You need to send fast electrons into a metal so that they excite single electrons but never a plasmon, the collective swing of all the electrons together. The source has three settings, and its energy wanders by up to 1 eV either way. Choose the highest setting that is safe. The metal is modelled as a uniform gas of electrons that respond to their shared electric field, and $E-E_F$ is the injected electron's energy inside it, counted from the highest filled level.

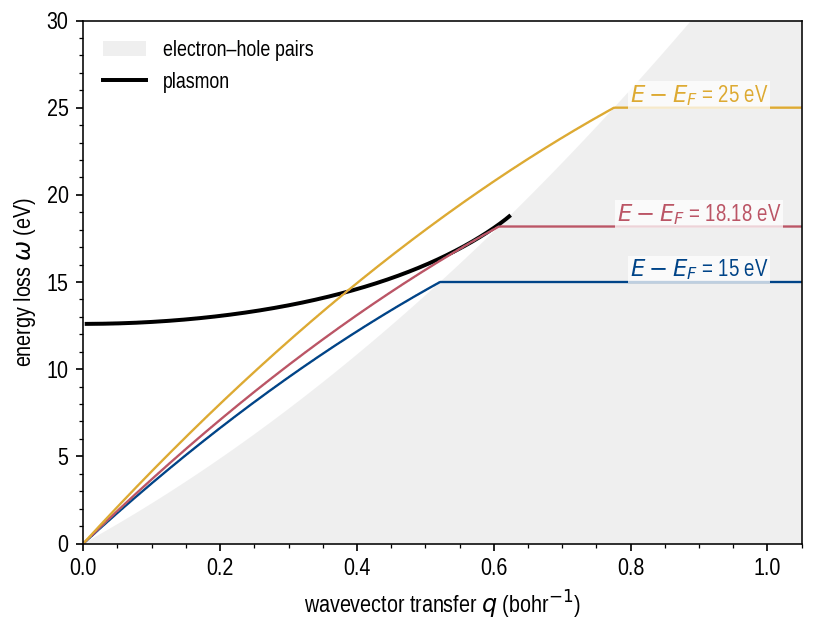

**1. Grey: the permitted loss.** Each point is a possible exchange: energy $\omega$ handed over together with momentum, which is proportional to $q$. In the grey region, the electron can knock a single electron out of its filled level.

**2. Black: the forbidden loss.** A plasmon needs an exchange exactly on this curve. Read its lowest energy at the left end. All three settings exceed it, so energy alone rules out none of them.

**3. Blue: what an electron can deliver.** A coloured line is a ceiling: at each $q$, the electron can lose at most this much. The ceiling starts at zero because giving up little momentum means giving up little energy. Compare blue with black at $q=0.2$: the electron can deliver only about half the energy the plasmon requires. Further right the gap narrows, but blue levels off at 15 eV, where the electron has dropped to the highest filled level and can fall no further. It never reaches black.

**4. Salmon: the threshold.** A faster electron has a steeper ceiling. This one just touches the black curve. Find the place: the first plasmon that can be made is far from the cheapest one.

**5. Yellow: too fast.** This ceiling crosses black, and every plasmon from the crossing to the right-hand end of the black curve can be made.

**Choice: 15 eV.** The margin to threshold is $18.18-15=3.18$ eV. At worst the source drifts up to 16 eV, which leaves 2.18 eV. The 18.18 eV setting has no margin: any upward drift allows plasmons.